## Appendix: Response of the two-sphere breakdown probability to density, thickness and radius

**Question.** A model HfO₂ gate oxide has thickness $t_{ox}$ = 2.2 nm. Its traps are spheres of assumed radius $r$ = 0.6 nm and assumed density $\rho$ = 10¹⁴ cm⁻³, in an area $A$ = 10⁶ nm². How does the breakdown probability $F$ respond if one of the following changes is made and all else is kept?

1. The density doubles.
2. The oxide is thicker, 2.3 nm.
3. The oxide is thinner, 2.0 nm.
4. The assumed radius is larger, 0.65 nm.
5. The oxide is thicker still, 2.5 nm.

### Premises and closed form

Sphere centres form a Poisson process of uniform density $\rho$ in $0<z<t_{ox}$. The area is a square with periodic lateral boundaries and a side longer than $4r$. Two spheres are connected if their centres are at most $2r$ apart, and a sphere touches an electrode if its centre is at most $r$ from it. $F$ is the probability that connected spheres join the two electrodes.

Let $3r\le t_{ox}<4r$ and $h=4r-t_{ox}$, so that $0<h\le r$. One sphere cannot touch both electrodes, since $t_{ox}>2r$. A bridging pair has a lower centre at $z_1=r-u$ and an upper centre at $z_2=t_{ox}-r+v$, with $u,v\ge0$. Their vertical separation is

$$z_2-z_1=2r-h+u+v .$$

It may not exceed $2r$, hence $u+v\le h$. Because $h\le r$, this condition also keeps $u$ and $v$ within the electrode layers of thickness $r$.

Put $q=h-u-v$. The vertical separation is then $2r-q$, and the upper centre may lie anywhere in a disc of area

$$\pi\left[4r^2-(2r-q)^2\right]=\pi(4rq-q^2).$$

For fixed $q$, the depth $u$ ranges over a length $h-q$. The lower and upper layers are disjoint, so each pair is counted once, and the mean number of bridging pairs is

$$N=\rho^2A\,\pi\int_0^h(h-q)(4rq-q^2)\,dq=\rho^2A\,\pi\left(\frac{2rh^3}{3}-\frac{h^4}{12}\right).$$

Inserting $h=4r-t_{ox}$ in one factor gives the equivalent form

$$N=\frac{\pi}{12}\,\rho^2A\,h^3\,(4r+t_{ox}).$$

### From pair number to probability

A shortest connecting path has either two spheres, which form a bridging pair, or at least three. In the second case its first three spheres form a chain that starts in the lower layer. Each further centre of the chain lies within $2r$ of the one before, in a volume of at most $V=32\pi r^3/3$. The mean number of such chains is therefore at most $B=\rho^3A\,rV^2$, and $F\le N+B$.

For a lower bound, let $X$ be the number of bridging pairs. The probability of $X\ge1$ is at least the mean of $X-X(X-1)/2$. Two bridging pairs without a common sphere contribute $N^2/2$ to the subtracted mean. Two pairs with a common sphere contribute at most $B$: half of this bound comes from a common upper sphere and half from a common lower one. Thus

$$N-B-\frac{N^2}{2}\le F\le N+B .$$

At fixed $A$, $r$ and $t_{ox}$, $B$ scales as $\rho^3$ and $N^2$ as $\rho^4$. Hence $F/N\to1$ as $\rho\to0$, and $F$ scales as $\rho^2$ in this limit.

### Prediction by reasoning

The starting value is $h$ = 0.200 nm.

1. **Density.** A bridge needs two centres, and each is twice as likely to be found in a given small volume. $N$ rises by a factor of 4.
2. **Thicker oxide.** $h$ halves, so $h^3$ falls to 1/8. The factor $4r+t_{ox}$ grows, so $N$ falls to somewhat more than 1/8.
3. **Thinner oxide.** $h$ doubles, while $4r+t_{ox}$ shrinks. $N$ rises by somewhat less than 8.
4. **Larger radius.** $h$ changes by four times the change in $r$ and again doubles. Here $4r+t_{ox}$ grows, so $N$ rises by somewhat more than 8.
5. **Beyond $4r$.** No pair can span the oxide. $N$ vanishes, and $F\le B$ leaves at most a term of order $\rho^3$.

### Calculation

| Case | $h$ (nm) | $N$ | $N$ relative to start |
|---|---|---|---|
| Start | 0.200 | 9.63 × 10⁻¹¹ | 1 |
| 1. Density doubled | 0.200 | 3.85 × 10⁻¹⁰ | 4 |
| 2. Thicker | 0.100 | 1.23 × 10⁻¹¹ | 0.128 |
| 3. Thinner | 0.400 | 7.37 × 10⁻¹⁰ | 7.65 |
| 4. Larger radius | 0.400 | 8.04 × 10⁻¹⁰ | 8.35 |

In each row the bounds place $F$ within 1 % of $N$, so $F$ follows the predicted signs and sizes. In case 5 the bounds give a new $F$ below 1/1000 of its starting value.

Doubling the density raises $N$ by the same factor at every thickness, whereas enlarging the radius to 0.65 nm raises it by a factor that grows with $t_{ox}$. The curves show $N$ against $t_{ox}$ on a logarithmic scale at fixed $A$ = 10⁶ nm². The starting curve has $r$ = 0.6 nm and $\rho$ = 10¹⁴ cm⁻³, and each of the other two changes only one of these values.

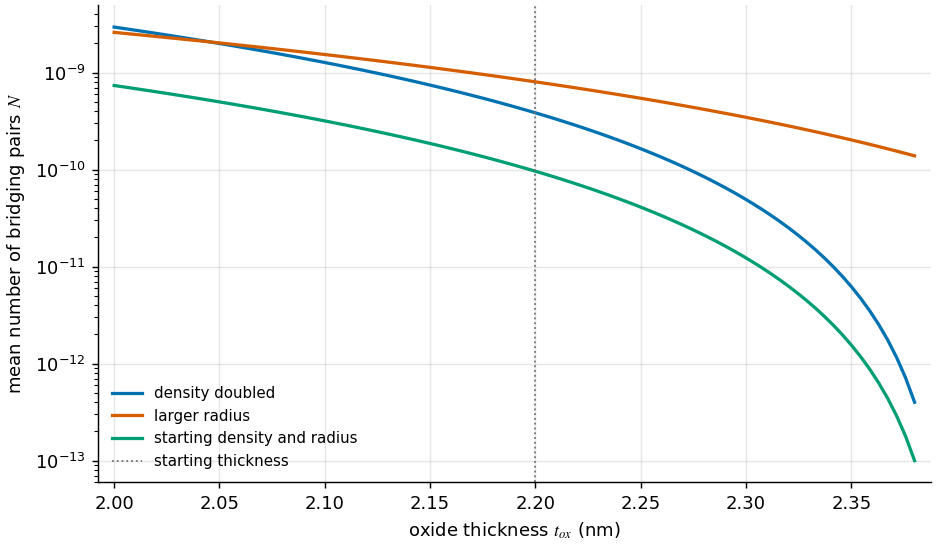

Cases 3 and 4 reach the same $h$. Thinning by 0.200 nm and enlarging the radius by 0.0500 nm thus have the same cubic factor, and their results differ through $4r+t_{ox}$ alone. These results belong to the model with its assumed radius and density.